\section*{Spatial velocity overshoot from the momentum-balance equation}

\subsection*{1. Model and result}

Electrons enter a silicon n-channel at $x=0$ and move towards the drain, in the direction of increasing $x$. Conventions: $q>0$ is the elementary charge, $E>0$ the magnitude of the field, and the force on an electron is $qE$ towards the drain. The effective mass $m$, the field $E$ and the momentum relaxation time $\tau$ are constants. The mean velocity is $v$, and $v=0$ at $x=0$. Define
\begin{equation}
a=\frac{qE}{m},\qquad v_d=a\tau=\frac{qE\tau}{m},\qquad \ell=v_d\tau .
\end{equation}
With the pressure gradient omitted, the result is
\begin{equation}
x=-v_d\tau\left[\frac{v}{v_d}+\ln\left(1-\frac{v}{v_d}\right)\right],\qquad 0\le v<v_d ,
\label{eq:result}
\end{equation}
and for $x\to0$
\begin{equation}
v\simeq\sqrt{\frac{2qEx}{m}} .
\label{eq:ball}
\end{equation}

\textbf{Meaning of overshoot.} With constant $\tau$ the velocity rises towards $v_d$ and stays below it. Overshoot is therefore defined against a lower reference: the velocity $v_s=qE\tau_s/m$ that a local drift law gives in the same field with a shorter time $\tau_s<\tau$. The overshoot region is where $v(x)>v_s$.

\subsection*{2. Route A: stationary flow, integration over velocity}

Let $n$ be the electron density per length and $P$ the corresponding pressure. Without generation or recombination, particle and momentum balance read
\begin{align}
\partial_t n+\partial_x(nv)&=0,\\
\partial_t(nmv)+\partial_x(nmv^2+P)&=nqE-\frac{nmv}{\tau}.
\end{align}
In the stationary state $nv=J$ is constant. Hence
\begin{equation}
\frac{d}{dx}(nmv^2)=mJ\frac{dv}{dx}=nmv\frac{dv}{dx}.
\end{equation}
Omit $dP/dx$ and divide by $nm$:
\begin{equation}
v\frac{dv}{dx}=a-\frac{v}{\tau}=\frac{v_d-v}{\tau}.
\label{eq:ode}
\end{equation}
For $0<v<v_d$ the right side is positive, so $v$ increases with $x$.

At finite flux, $n=J/v$ diverges as $v\to0$. Start therefore with a small entry velocity $v_0>0$, and let it vanish at the end. Separation of variables gives
\begin{equation}
x=\tau\int_{v_0}^{v}\frac{w\,dw}{v_d-w}.
\end{equation}
Use
\begin{equation}
\frac{w}{v_d-w}=-1+\frac{v_d}{v_d-w}
\end{equation}
to obtain
\begin{equation}
x=\tau\left[v_0-v+v_d\ln\frac{v_d-v_0}{v_d-v}\right].
\end{equation}
The limit $v_0\to0$ is finite and equals (\ref{eq:result}).

\textbf{Small $x$.} Put $u=v/v_d$ and $X=x/\ell$. Then
\begin{equation}
X=-u-\ln(1-u)=\frac{u^2}{2}+\frac{u^3}{3}+O(u^4).
\label{eq:series}
\end{equation}
The leading term gives $v^2\simeq2v_d^2x/\ell=2ax$, which is (\ref{eq:ball}).

\subsection*{3. Route B: momentum memory along a trajectory}

Follow a narrow packet of electrons released at rest from $x=0$ at $t=0$. Between times $s$ and $s+ds$ the field gives each electron the impulse $qE\,ds$. Scattering leaves the mean fraction $e^{-(t-s)/\tau}$ of that impulse as directed momentum at time $t$. Adding the surviving parts,
\begin{equation}
mv(t)=qE\int_0^t e^{-(t-s)/\tau}\,ds
=qE\tau\left(1-e^{-t/\tau}\right),
\end{equation}
so that
\begin{equation}
v(t)=v_d\left(1-e^{-t/\tau}\right).
\label{eq:vt}
\end{equation}
The distance covered is
\begin{equation}
x(t)=\int_0^t v(t')\,dt'
=v_d\left[t-\tau\left(1-e^{-t/\tau}\right)\right]
=v_dt-\tau v(t).
\label{eq:xt}
\end{equation}
Since $v>0$ for $t>0$, $x(t)$ increases strictly, and each position belongs to one elapsed time. From (\ref{eq:vt}),
\begin{equation}
t=-\tau\ln\left(1-\frac{v}{v_d}\right).
\end{equation}
Insertion into (\ref{eq:xt}) gives
\begin{equation}
x=-v_d\tau\ln\left(1-\frac{v}{v_d}\right)-\tau v ,
\end{equation}
which is (\ref{eq:result}).

\textbf{Small $x$.} For $t\to0$, $v=at+O(t^2)$ and $x=at^2/2+O(t^3)$. Thus $v^2/(2ax)\to1$, which is (\ref{eq:ball}) again.

\subsection*{4. What each route assumes}

\textbf{Both routes.} The mass and $\tau$ are constant, and entry is at rest. The field is imposed and uniform; it is not computed from the density.

\textbf{Route A.} The flow is stationary, with constant flux. One mean velocity is assigned to each position. The relaxation force is local and equals $-mv/\tau$ per electron. The pressure gradient is omitted.

\textbf{Route B.} Directed momentum decays exponentially with elapsed time. The packet stays narrow, so the electrons at one position share one elapsed time and one velocity. Packets exert no pressure on each other. A stationary flux is not needed, since the derivation holds for a single packet. A steady succession of such packets gives the velocity field of Route A.

\textbf{Shared content.} Differentiating the memory integral gives $dv/dt=a-v/\tau$. The exponential memory and the relaxation force thus express the same scattering premise. The routes differ in the description of the flow and in the integration.

\textbf{The pressure premise.} Take an isothermal pressure $P=nk_BT$ with $n=J/v$. The omitted force per electron is
\begin{equation}
-\frac{1}{n}\frac{dP}{dx}=\frac{k_BT}{v}\frac{dv}{dx}.
\end{equation}
Its ratio to the retained inertial term $mv\,dv/dx$ is
\begin{equation}
\rho=\frac{k_BT}{mv^2}=\frac{v_T^2}{v^2},\qquad v_T=\sqrt{\frac{k_BT}{m}} .
\label{eq:rho}
\end{equation}
For this pressure law the omission requires $v^2\gg v_T^2$. At fixed $T>0$ this condition is violated next to the entry, where $v\to0$. Equation (\ref{eq:result}) down to $x=0$ is thus the result for a cold flow, $P=0$.

\subsection*{5. Consequences}

\textbf{Explicit velocity.} Write $w=u-1$, with $-1\le w<0$. Equation (\ref{eq:series}) becomes $we^w=-e^{-1-X}$. Let $W_0(y)$ denote the solution $w\ge-1$ of $we^w=y$. Then
\begin{equation}
v(x)=v_d\left[1+W_0\left(-e^{-1-x/\ell}\right)\right].
\label{eq:lambert}
\end{equation}

\textbf{First scattering correction.} Put $s=\sqrt{2X}$ and $u=s+cs^2+O(s^3)$ in (\ref{eq:series}). The terms in $s^3$ cancel if $c=-1/3$. Hence
\begin{equation}
v=\sqrt{2ax}-\frac{2x}{3\tau}+O(x^{3/2}).
\label{eq:corr}
\end{equation}
The first loss of velocity does not depend on the field.

\textbf{Effect of a longer $\tau$.} At fixed $a$,
\begin{equation}
x=\int_0^v\frac{w\,dw}{a-w/\tau}.
\end{equation}
A longer $\tau$ lowers the integrand at each $w>0$. A given velocity is reached at a smaller $x$, so the velocity at a given $x>0$ is higher.

\textbf{Start of overshoot.} Setting $v=v_s$ in (\ref{eq:result}), with $v_s/v_d=\tau_s/\tau$, gives
\begin{equation}
x_s=-\ell\left[\frac{\tau_s}{\tau}+\ln\left(1-\frac{\tau_s}{\tau}\right)\right].
\end{equation}
Because $v$ increases with $x$, overshoot relative to $v_s$ holds for $x>x_s$.

\textbf{Directed energy.} Multiplying (\ref{eq:ode}) by $m$ and integrating from $0$ to $L$ gives
\begin{equation}
\frac{mv_L^2}{2}=qEL-\int_0^L\frac{mv}{\tau}\,dx,\qquad v_L=v(L).
\end{equation}
The fraction of the field's work retained as directed kinetic energy is $\eta=v_L^2/(2aL)$.

\subsection*{6. Model channel at 77 K}

Given: $T=$ 77 K, length $L=$ 30 nm and field $E=$ 20000 V/cm. Assumed model parameters: effective mass 0.26 electron masses, lengthened momentum time $\tau=$ 0.2 ps and shorter reference time $\tau_s=$ 0.1 ps. The numbers below are those of this model.

The scales are $v_d=$ 271 nm/ps and $\ell=$ 54.1 nm. The reference velocity is $v_s=$ 135 nm/ps. The table compares (\ref{eq:lambert}) for the two times with the collision-free velocity $\sqrt{2ax}$, for cold flow.

The mean velocity $v$ is plotted against the distance $x$ from the entry for $\tau=$ 0.2 ps, for $\tau_s=$ 0.1 ps and for collision-free motion, with the field fixed at 20000 V/cm and the mass at 0.26 electron masses. The curve for $\tau$ crosses $v_s$ at $x_s=$ 10.5 nm and stays below $v_d$, while the curve for $\tau_s$ stays below $v_s$. The collision-free curve lies above both and passes $v_d$ before the drain end.

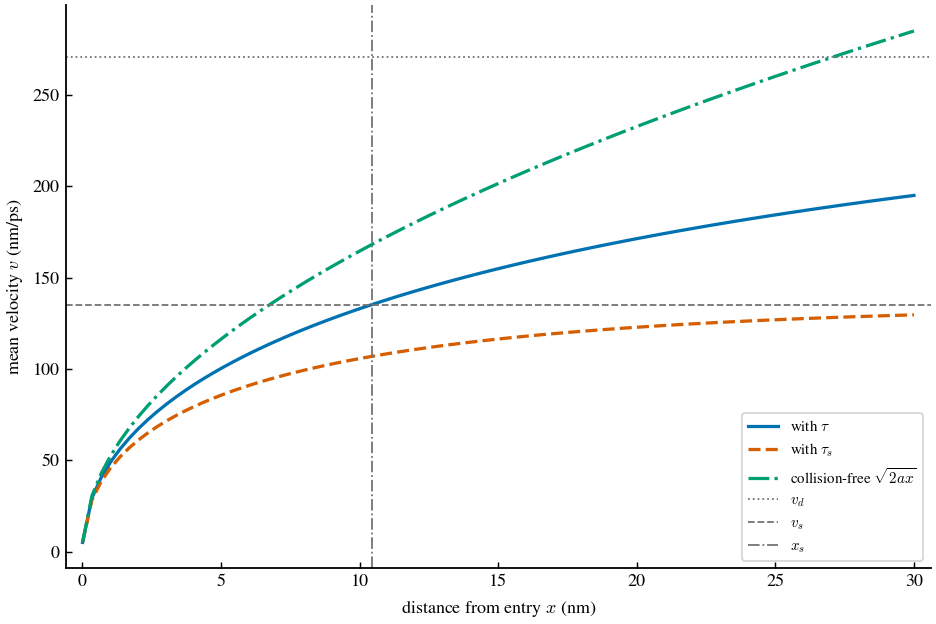

\begin{center}
\begin{tabular}{cccc}
\hline
$x$ (nm) & $v$ with $\tau$ (nm/ps) & $v$ with $\tau_s$ (nm/ps) & $\sqrt{2ax}$ (nm/ps)\\
\hline
5 & 100 & 85.7 & 116\\
15 & 155 & 116 & 201\\
30 & 195 & 130 & 285\\
\hline
\end{tabular}
\end{center}

\begin{itemize}
\item \textbf{Overshoot.} It starts at $x_s=$ 10.5 nm, inside the channel. At the drain end $v_L/v_s=$ 1.44, while $v_L/v_d=$ 0.721. The velocity exceeds the reference $v_s$ and remains below $v_d$.
\item \textbf{Collision-free law.} At $x=L$, $\sqrt{2aL}$ exceeds $v_d$, so the small-distance law cannot describe the drain end of this model. At $x=$ 5 nm the two terms of (\ref{eq:corr}) give 99.6 nm/ps.
\item \textbf{Transit.} From (\ref{eq:xt}), $t_L=(L+v_L\tau)/v_d=$ 0.255 ps.
\item \textbf{Energy.} The retained fraction is $\eta=$ 0.468; the relaxation force removes the fraction 0.532 from the directed motion.
\item \textbf{Pressure premise.} Here $v_T=$ 67.0 nm/ps. The cold-flow solution reaches this velocity at $x=$ 2.00 nm, where $\rho=1$. At the drain end $\rho=$ 0.118.
\end{itemize}